# Spin relaxation in a silicon nanowire dot: $T_2=2T_1$ for first-order spin–orbit noise

## Result

An electron of mass $m$ is held in a harmonic well of angular frequency $\omega_0$ along the axis $x$ of a wire. Its spin is subject to a uniform magnetic field $\mathbf B$ and to a spin–orbit coupling $\alpha p\,\mathbf n\cdot\boldsymbol\sigma$. Here $p$ is the momentum along the wire, $\alpha$ is a velocity, $\mathbf n$ is a fixed unit vector and $\boldsymbol\sigma$ is the vector of Pauli matrices. Electrical noise moves the electron. To first order in $\alpha$, this motion acts on the spin as the fluctuating field

$$\delta\mathbf B(t)=2\,\mathbf B\times\boldsymbol\Omega(t),\qquad \boldsymbol\Omega(t)=\frac{x(t)}{\lambda}\,\mathbf n,\qquad \lambda=\frac{\hbar}{m\alpha}. \tag{1}$$

This field is linear in $\mathbf B$ and normal to it. In Bloch–Redfield theory it flips the spin and causes no pure dephasing. The decay time $T_1$ of the spin populations and the decay time $T_2$ of the spin coherence therefore obey

$$T_2=2T_1. \tag{2}$$

If the noise comes from a resistor at temperature $T$ that damps the orbital motion at the rate $\gamma$, then

$$\frac1{T_1}=2\gamma\left(\frac{\ell}{\lambda}\right)^2\sin^2\theta\;\frac{r^3}{D}\,\coth\frac{\hbar\omega_Z}{2k_BT},\qquad D=(1-r^2)^2+\left(\frac{\gamma r}{\omega_0}\right)^2. \tag{3}$$

In this formula $\ell=\sqrt{\hbar/m\omega_0}$ is the oscillator length, $\hbar\omega_Z=g\mu_BB$ is the Zeeman energy, $r=\omega_Z/\omega_0$, and $\theta$ is the angle between $\mathbf B$ and $\mathbf n$, with $\sin\theta\neq0$.

The premises are these:

1. The electron stays in one transverse subband and one valley, so that its motion is one-dimensional. The field $\mathbf B$ acts through the Zeeman term, with a constant, isotropic $g>0$.
2. The spin–orbit coupling is linear in $p$, with constant $\alpha$ and $\mathbf n$. The excursions of $x$ are small compared with $\lambda$, and the rates are calculated to order $\alpha^2$.
3. The environment is in thermal equilibrium and couples to the position of the electron, with no direct coupling to its spin.
4. The coupling of the spin to the motion is weak, the memory time of $x(t)$ is short compared with $T_1$ and $T_2$, and the precession is fast compared with the decay. These are the Born, Markov and secular conditions.

## Problem

An elongated silicon nanowire dot with one soft axis holds one electron. Its Hamiltonian is

$$H=\frac{p^2}{2m}+\frac12m\omega_0^2x^2+\alpha p\,\sigma_n+\frac12g\mu_B\,\mathbf B\cdot\boldsymbol\sigma-\frac{eV}{d}\,x, \tag{4}$$

where $\sigma_n=\mathbf n\cdot\boldsymbol\sigma$ and $e>0$ is the elementary charge. A gate at voltage $V$ exerts the uniform force $eV/d$ along the wire, which defines the length $d$.

The gate is grounded through a resistance $R$, and the model circuit has no capacitance. The moving electron drives the current $e\dot x/d$ through the resistor, so that

$$V=V_N-\frac{Re}{d}\,\dot x ,$$

where $V_N$ is the resistor's own noise voltage. The spectrum of any operator $Q$ is taken two-sided and unsymmetrised,

$$S_Q(\omega)=\int_{-\infty}^{\infty}dt\;e^{i\omega t}\langle Q(t)Q(0)\rangle ,$$

so that positive $\omega$ describes energy given to the environment. In this convention the quantum Nyquist theorem for $V_N$ reads

$$S_V(\omega)=\frac{2R\hbar\omega}{1-e^{-\hbar\omega/k_BT}}. \tag{5}$$

The dot is a model system. The entries marked as assumed are round model parameters, and all numerical results are those of the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Effective mass along the wire | $m$ | 0.2 $m_e$ | assumed |
| g-factor | $g$ | 2 | assumed |
| Orbital spacing along the soft axis | $\hbar\omega_0$ | 1 meV | assumed |
| Spin–orbit coefficient | $\alpha$ | 50 m/s | assumed |
| Gate length parameter | $d$ | 200 nm | assumed |
| Resistance | $R$ | 50 Ω | assumed |
| Temperature | $T$ | 0.5 K | given |
| Magnetic field | $B$ | 1 T | given |
| Angle between $\mathbf B$ and $\mathbf n$ | $\theta$ | $\pi/3$ | given |

**(a)** Find the frequency and length scales of the dot.

**(b)** Derive the effective field (1).

**(c)** Find the spectrum of the electron's position.

**(d)** Derive the Bloch–Redfield rates, and from them (2) and (3).

**(e)** Evaluate $T_1$ and $T_2$. Repeat for fields of 0.5 T and 2 T.

**(f)** At the original field, let the component of the magnetic field along $\mathbf B$ vary along the wire as $B+\beta x$, with an assumed gradient $\beta$ = 1.0 × 10⁵ T/m. Find $T_2/T_1$.

**Answers.** At 1 T the model has $T_1$ = 0.729 s and $T_2$ = 1.46 s. The gradient leaves $T_1$ unchanged to lowest order and shortens $T_2$ to 0.932 s, so that $T_2/T_1$ = 1.28.

## Solution

### (a) Scales

The mass is $m$ = 1.82 × 10⁻³¹ kg. The two frequencies and the two lengths are

- $\omega_0$ = 1.52 × 10¹² s⁻¹,
- $\omega_Z=g\mu_BB/\hbar$ = 1.76 × 10¹¹ s⁻¹, or $\hbar\omega_Z$ = 0.116 meV,
- $\ell=\sqrt{\hbar/m\omega_0}$ = 1.95 × 10⁻⁸ m,
- $\lambda=\hbar/m\alpha$ = 1.16 × 10⁻⁵ m.

Hence $r$ = 0.116 and $\ell/\lambda$ = 0.00169. Since $r<1$, the two lowest levels of the dot are the two spin states of the orbital ground state. The thermal energy is $k_BT$ = 0.0431 meV.

An undamped oscillator in equilibrium has $\langle x^2\rangle=(\ell^2/2)\coth(\hbar\omega_0/2k_BT)$, which gives $x_{\rm rms}$ = 13.8 nm. The expansion parameter of part (b) is then $2x_{\rm rms}/\lambda$ = 0.00238, small compared with 1 as premise 2 requires.

### (b) The effective field

The spin–orbit term is removed by a spin rotation whose angle depends on position:

$$U=\exp\left(-\frac{ix\sigma_n}{\lambda}\right)=\cos\frac x\lambda-i\sigma_n\sin\frac x\lambda .$$

Because $\hbar/\lambda=m\alpha$, the momentum transforms as $U^\dagger pU=p-m\alpha\sigma_n$. With $\sigma_n^2=1$,

$$U^\dagger\left(\frac{p^2}{2m}+\alpha p\,\sigma_n\right)U=\frac{(p-m\alpha\sigma_n)^2}{2m}+\alpha(p-m\alpha\sigma_n)\sigma_n=\frac{p^2}{2m}-\frac{m\alpha^2}{2}.$$

The last term is a constant and is dropped. The well and the gate term commute with $U$ and keep their form. The whole effect of $\alpha$ has thus moved into the Zeeman term.

To transform that term, use the Pauli identities

$$[\sigma_n,\mathbf B\cdot\boldsymbol\sigma]=2i(\mathbf n\times\mathbf B)\cdot\boldsymbol\sigma,\qquad \sigma_n(\mathbf B\cdot\boldsymbol\sigma)\sigma_n=2(\mathbf n\cdot\mathbf B)\sigma_n-\mathbf B\cdot\boldsymbol\sigma .$$

They give $U^\dagger(\mathbf B\cdot\boldsymbol\sigma)U=\mathbf B_{\rm eff}(x)\cdot\boldsymbol\sigma$, with

$$\mathbf B_{\rm eff}(x)=\mathbf B\cos\frac{2x}{\lambda}+(\mathbf B\times\mathbf n)\sin\frac{2x}{\lambda}+\mathbf n(\mathbf n\cdot\mathbf B)\left(1-\cos\frac{2x}{\lambda}\right). \tag{6}$$

This is $\mathbf B$ rotated about $\mathbf n$. A rotation preserves length, so the first-order change of the vector is normal to the vector. Expanding (6) in $x/\lambda$ gives

$$\mathbf B_{\rm eff}=\mathbf B+2\,\mathbf B\times\mathbf n\,\frac{x}{\lambda}+O\!\left(\frac{x^2}{\lambda^2}\right),$$

which proves (1).

The terms in $x^2/\lambda^2$ do not affect the rates at order $\alpha^2$. Their mean value is a static correction to the field, and their autocorrelation is of order $\alpha^4$. Their correlation with the linear term vanishes, because the oscillator and its noise are symmetric under $x\to-x$, $V\to-V$.

Choose right-handed spin axes with $\mathbf e_3=\mathbf B/B$ and $\mathbf e_1=\mathbf e_3\times\mathbf n/\sin\theta$. The spin-dependent part of the transformed Hamiltonian becomes

$$H_s=\frac{\hbar\omega_Z}{2}\,\sigma_3+\hbar\,x\,A,\qquad A=\kappa_\perp\sigma_1+\kappa_\parallel\sigma_3, \tag{7}$$

where the spin–orbit field (1) has

$$\kappa_\perp=\frac{\omega_Z\sin\theta}{\lambda},\qquad \kappa_\parallel=0. \tag{8}$$

The coefficient $\kappa_\parallel$ is carried along in part (d), to show where pure dephasing enters and for use in part (f). From here on, $\uparrow$ and $\downarrow$ denote the eigenstates of $\sigma_3$ in the transformed frame, with $\uparrow$ the upper level. The times $T_1$ and $T_2$ refer to these states.

### (c) The spectrum of the position

In (7) the spin couples to $x$, so its reservoir is the oscillator together with the resistor. In the Born approximation the reservoir's correlations are calculated without the spin. Inserting the gate voltage into the equation of motion gives

$$m\left(\ddot x+\gamma\dot x+\omega_0^2x\right)=\frac{e}{d}\,V_N(t),\qquad \gamma=\frac{e^2R}{md^2}. \tag{9}$$

For slow noise the derivatives drop out and the electron follows the minimum of the well. Then $\boldsymbol\Omega(t)=\mathbf n\,eV_N(t)/(m\omega_0^2d\lambda)$, which is independent of $\mathbf B$.

At a general frequency, (9) multiplies each Fourier component of the force by $1/[m(\omega_0^2-\omega^2-i\gamma\omega)]$. The spectrum of $x$ is the spectrum of the force times the squared modulus of this factor. With (5) and $e^2R/d^2=m\gamma$,

$$S_x(\omega)=\frac{2\hbar\gamma\omega}{m\left[(\omega_0^2-\omega^2)^2+\gamma^2\omega^2\right]}\;\frac{1}{1-e^{-\hbar\omega/k_BT}}. \tag{10}$$

Reversing the sign of $\omega$ gives $S_x(-\omega)=e^{-\hbar\omega/k_BT}S_x(\omega)$. The two combinations needed below are

$$S_x(\omega_Z)+S_x(-\omega_Z)=\frac{2\hbar\gamma\omega_Z}{m\omega_0^4D}\coth\frac{\hbar\omega_Z}{2k_BT},\qquad S_x(0)=\frac{2\gamma k_BT}{m\omega_0^4}. \tag{11}$$

The position thus has a nonzero noise spectrum at zero frequency whenever $T>0$.

### (d) The Bloch–Redfield rates

Let $\rho$ be the density matrix of the spin and $C(\tau)=\langle x(\tau)x(0)\rangle$. Under the Born and Markov conditions, the coupling (7) gives the Redfield equation

$$\dot\rho=-\frac{i\omega_Z}{2}[\sigma_3,\rho]-[A,X],\qquad X=\Lambda\rho-\rho\Lambda^\dagger,\qquad \Lambda=\int_0^\infty d\tau\,C(\tau)A(-\tau). \tag{12}$$

Here $A(\tau)$ evolves with the Zeeman term. With $\sigma_\pm=(\sigma_1\pm i\sigma_2)/2$,

$$A(-\tau)=\kappa_\perp\left(\sigma_+e^{-i\omega_Z\tau}+\sigma_-e^{i\omega_Z\tau}\right)+\kappa_\parallel\sigma_3 .$$

Define $G(\omega)=\int_0^\infty C(\tau)e^{i\omega\tau}d\tau$. Since $C(-\tau)=C(\tau)^*$, its real part is $S_x(\omega)/2$. Writing $G_\pm=G(\pm\omega_Z)$ and $G_0=G(0)$, we have

$$\Lambda=\kappa_\perp\left(G_-\sigma_++G_+\sigma_-\right)+\kappa_\parallel G_0\,\sigma_3 .$$

The required elements of the commutator in (12) are

$$[A,X]_{\uparrow\uparrow}=\kappa_\perp\left(X_{\downarrow\uparrow}-X_{\uparrow\downarrow}\right),\qquad [A,X]_{\uparrow\downarrow}=\kappa_\perp\left(X_{\downarrow\downarrow}-X_{\uparrow\uparrow}\right)+2\kappa_\parallel X_{\uparrow\downarrow}.$$

The secular approximation drops the terms that link populations to coherences, or $\rho_{\uparrow\downarrow}$ to $\rho_{\downarrow\uparrow}$. In the frame that precesses with the spin, these terms oscillate at $\omega_Z$ or $2\omega_Z$.

**Populations.** The part of $X_{\downarrow\uparrow}$ that contains the populations is $\kappa_\perp(G_+\rho_{\uparrow\uparrow}-G_-^*\rho_{\downarrow\downarrow})$. Also $X_{\uparrow\downarrow}=-X_{\downarrow\uparrow}^*$, because $X$ is anti-Hermitian. Therefore

$$\dot\rho_{\uparrow\uparrow}=-\Gamma_\downarrow\rho_{\uparrow\uparrow}+\Gamma_\uparrow\rho_{\downarrow\downarrow},\qquad \Gamma_\downarrow=\kappa_\perp^2S_x(\omega_Z),\qquad \Gamma_\uparrow=\kappa_\perp^2S_x(-\omega_Z).$$

With $\rho_{\downarrow\downarrow}=1-\rho_{\uparrow\uparrow}$, the populations approach equilibrium at the rate

$$\frac1{T_1}=\Gamma_\downarrow+\Gamma_\uparrow=\kappa_\perp^2\left[S_x(\omega_Z)+S_x(-\omega_Z)\right]. \tag{13}$$

**Coherence.** The coefficients of $\rho_{\uparrow\downarrow}$ in $X_{\downarrow\downarrow}$, $X_{\uparrow\uparrow}$ and $X_{\uparrow\downarrow}$ are $\kappa_\perp G_+$, $-\kappa_\perp G_-^*$ and $\kappa_\parallel S_x(0)$, respectively. Therefore

$$\dot\rho_{\uparrow\downarrow}=-\left[i\omega_Z+K+2\kappa_\parallel^2S_x(0)\right]\rho_{\uparrow\downarrow},\qquad K=\kappa_\perp^2\left(G_++G_-^*\right)=\frac{\Gamma_\downarrow+\Gamma_\uparrow}{2}+i\Delta .$$

The imaginary part $\Delta$ shifts the precession frequency. The real part of the bracket is the decay rate of $|\rho_{\uparrow\downarrow}|$:

$$\frac1{T_2}=\frac1{2T_1}+\frac1{T_\varphi},\qquad \frac1{T_\varphi}=2\kappa_\parallel^2S_x(0). \tag{14}$$

The pure dephasing rate $1/T_\varphi$ needs a fluctuating field along $\mathbf B$. By (8), the spin–orbit field has $\kappa_\parallel=0$. Hence $1/T_\varphi=0$ although $S_x(0)>0$, and $T_2=2T_1$. This proves (2). The form of the spectrum did not enter this step, so (2) holds for any reservoir with finite $S_x(0)$ that meets the premises.

Inserting (8) and (11) into (13) gives

$$\frac1{T_1}=\frac{\omega_Z^2\sin^2\theta}{\lambda^2}\;\frac{2\hbar\gamma\omega_Z}{m\omega_0^4D}\coth\frac{\hbar\omega_Z}{2k_BT}.$$

With $\hbar/m=\ell^2\omega_0$ this is (3).

**Origin of the factor 2.** For $\kappa_\parallel=0$ the coherence equation can be solved without the secular approximation. Keeping the terms in $\rho_{\downarrow\uparrow}$ gives

$$\dot\rho_{\uparrow\downarrow}=-(i\omega_Z+K)\rho_{\uparrow\downarrow}+K^*\rho_{\downarrow\uparrow}.$$

Put $\rho_{\uparrow\downarrow}=(s_1-is_2)/2$, where $s_j=\langle\sigma_j\rangle$. The real and imaginary parts are

$$\dot s_1=-\omega_Zs_2,\qquad \dot s_2=(\omega_Z+2\Delta)s_1-\frac{s_2}{T_1}.$$

A fluctuating field along $\mathbf e_1$ thus damps the two spin components normal to it at the rate $1/T_1$ and leaves $s_1$ undamped. Precession exchanges $s_1$ and $s_2$, which then share the damping. The characteristic exponents are

$$-\frac1{2T_1}\pm i\sqrt{\omega_Z(\omega_Z+2\Delta)-\frac1{4T_1^2}} ,$$

so the envelope decays at the rate $1/2T_1$ as long as the quantity under the root is positive.

### (e) Numerical values

Since C² Ω = J s = kg m² s⁻¹, the damping rate in (9) has the unit s⁻¹:

$\gamma$ = (1.60 × 10⁻¹⁹ C)² × 50 Ω / [1.82 × 10⁻³¹ kg × (2.00 × 10⁻⁷ m)²] = 1.76 × 10⁸ s⁻¹.

The oscillator is weakly damped, with $\gamma/\omega_0$ = 1.16 × 10⁻⁴, and $D$ = 0.973. The thermal argument is $\hbar\omega_Z/2k_BT$ = 1.34, and its hyperbolic cotangent is 1.15.

The coupling (8) is

$\kappa_\perp$ = 1.76 × 10¹¹ s⁻¹ × 0.866 / (1.16 × 10⁻⁵ m) = 1.32 × 10¹⁶ m⁻¹ s⁻¹.

Multiplying $\kappa_\perp^2$ by the spectrum (10) at $\pm\omega_Z$ gives the two flip rates:

$\Gamma_\downarrow$ = 1.73 × 10³² m⁻² s⁻² × 7.42 × 10⁻³³ m² s = 1.28 s⁻¹,

$\Gamma_\uparrow$ = 1.73 × 10³² m⁻² s⁻² × 5.05 × 10⁻³⁴ m² s = 0.0875 s⁻¹.

Their sum is $1/T_1$ = 1.37 s⁻¹, which is also the value of (3). The result is

$T_1$ = **0.729 s** and $T_2=2T_1$ = **1.46 s**.

These values can be compared with premise 4. The poles of (10) give $C(\tau)$ the decay times $2/\gamma$ = 1.14 × 10⁻⁸ s and, at the longest of the thermal poles, $\hbar/2\pi k_BT$ = 2.43 × 10⁻¹² s. The first is the longer and sets the memory time. Its ratio to $T_1$ is 1.56 × 10⁻⁸, so the Markov condition is met. The product $\omega_ZT_1$ = 1.28 × 10¹¹ is large, so the secular condition is met.

At the three fields, (2) and (3) give:

| $B$ (T) | $r$ | $\coth(\hbar\omega_Z/2k_BT)$ | $T_1$ (s) | $T_2$ (s) |
|---|---|---|---|---|
| 0.5 | 0.0579 | 1.71 | 4.00 | 7.99 |
| 1 | 0.116 | 1.15 | 0.729 | 1.46 |
| 2 | 0.232 | 1.01 | 0.0952 | 0.190 |

The dependence on the parameters follows on writing out $\gamma$, $\ell$ and $\lambda$ in (3):

$$\frac1{T_1}=\frac{2e^2R\,\alpha^2\,\omega_Z^3\sin^2\theta}{\hbar\,d^2\,\omega_0^4\,D}\coth\frac{\hbar\omega_Z}{2k_BT}.$$

For $r\ll1$ and weak damping, $D\to1$. The rate then varies as $B^3$ when $\hbar\omega_Z\gg k_BT$ and as $B^2T$ when $\hbar\omega_Z\ll k_BT$. It also varies as $\omega_0^{-4}$, because the displacement caused by a given force varies as $\omega_0^{-2}$. A softer axis therefore shortens both times, while their ratio stays at 2.

### (f) A longitudinal gradient

The gradient adds $\tfrac12g\mu_B\beta x\,\sigma_3$ to the Hamiltonian. The transformation $U$ changes this term at order $\alpha\beta$, which is dropped when both couplings are kept to first order. Then $\kappa_\perp$ and $T_1$ are unchanged, and

$\kappa_\parallel=g\mu_B\beta/2\hbar$ = 8.79 × 10¹⁵ m⁻¹ s⁻¹.

With $S_x(0)$ from (11), the pure dephasing rate (14) is

$1/T_\varphi$ = 2 × 7.73 × 10³¹ m⁻² s⁻² × 2.51 × 10⁻³³ m² s = 0.387 s⁻¹.

Adding $1/2T_1$ = 0.686 s⁻¹ gives $T_2$ = **0.932 s**. In closed form, (11), (13) and (14) give

$$\frac{T_2}{T_1}=\frac{2}{1+2T_1/T_\varphi},\qquad \frac{T_1}{T_\varphi}=\left(\frac{\beta\lambda}{2B\sin\theta}\right)^2D\;\frac{2k_BT}{\hbar\omega_Z}\tanh\frac{\hbar\omega_Z}{2k_BT}.$$

The first factor compares $\beta$ with the transverse gradient $2B\sin\theta/\lambda$ = 1.50 × 10⁵ T/m of the spin–orbit field. The numbers are $T_1/T_\varphi$ = 0.282 and $T_2/T_1$ = **1.28**. The position noise is the same in (e) and (f), so the direction of the field that it produces decides whether (2) holds.

The spin–orbit field alone keeps $T_2$ a factor of 2 above $T_1$ as both times fall with $B$, whereas the gradient $\beta$ = 1.0 × 10⁵ T/m makes $T_2$ level off towards $T_\varphi$ = 2.58 s at low field. The figure shows these times from (3) and (14) at $T$ = 0.5 K and $\theta=\pi/3$, with the other model parameters unchanged. Because $1/T_\varphi$ does not depend on $B$, spin flips dominate at high field and the two curves for $T_2$ merge.

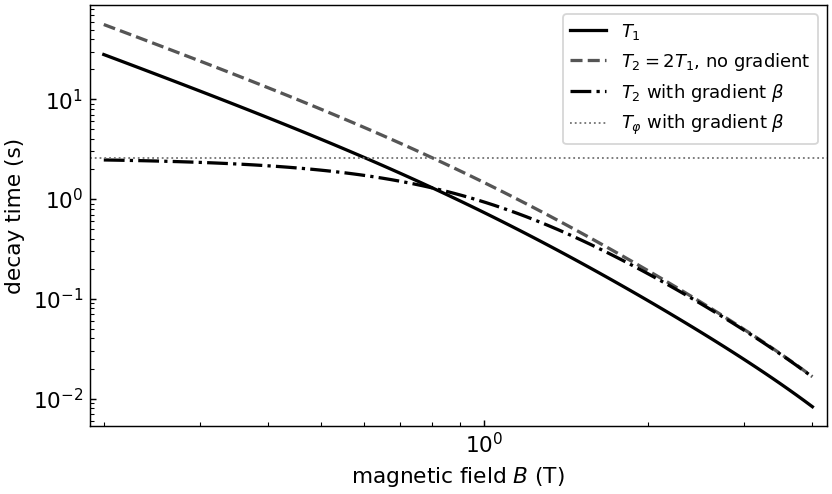

## Check from the stationary states

The rate (3) also follows from the eigenstates of the dot without the gate. The coupling $\hbar\kappa_\perp x\sigma_1$ connects the orbital ground state $0$ to the first excited state $1$, with $x_{10}=\ell/\sqrt2$. To first order, the state $|0\uparrow\rangle$ acquires a part $|1\downarrow\rangle$ with amplitude $-\kappa_\perp x_{10}/(\omega_0-\omega_Z)$. The state $|0\downarrow\rangle$ acquires a part $|1\uparrow\rangle$ with amplitude $-\kappa_\perp x_{10}/(\omega_0+\omega_Z)$. The matrix element of $x$ between the two perturbed states has the modulus

$$|x_{\downarrow\uparrow}|=\frac{\kappa_\perp\ell^2}{2}\left(\frac1{\omega_0-\omega_Z}+\frac1{\omega_0+\omega_Z}\right)=\frac{\ell^2}{\lambda}\,\frac{r\sin\theta}{1-r^2}.$$

Its value is 3.34 × 10⁻¹² m. Diagonalising the untransformed Hamiltonian (4) at $V=0$, in a basis of ten oscillator states and two spin states, gives 3.34 × 10⁻¹² m.

Fermi's golden rule for the perturbation $-eV_Nx/d$ gives the sum of the two flip rates as

$$\frac1{T_1}=\left(\frac{e|x_{\downarrow\uparrow}|}{\hbar d}\right)^2\left[S_V(\omega_Z)+S_V(-\omega_Z)\right]=2\gamma r\,\frac{|x_{\downarrow\uparrow}|^2}{\ell^2}\coth\frac{\hbar\omega_Z}{2k_BT}.$$

This is (3) to first order in $\gamma$. With the matrix element from the diagonalisation it equals 1.37 s⁻¹.

The absence of a longitudinal coupling can be seen in (4) as well. A static force $F$ turns the potential into

$$\frac12m\omega_0^2\left(x-\frac{F}{m\omega_0^2}\right)^2-\frac{F^2}{2m\omega_0^2}.$$

The kinetic, spin–orbit and Zeeman terms of (4) do not depend on $x$. The force therefore translates every eigenstate and lowers every level by the same amount. The spin splitting is independent of $F$, in agreement with $\kappa_\parallel=0$.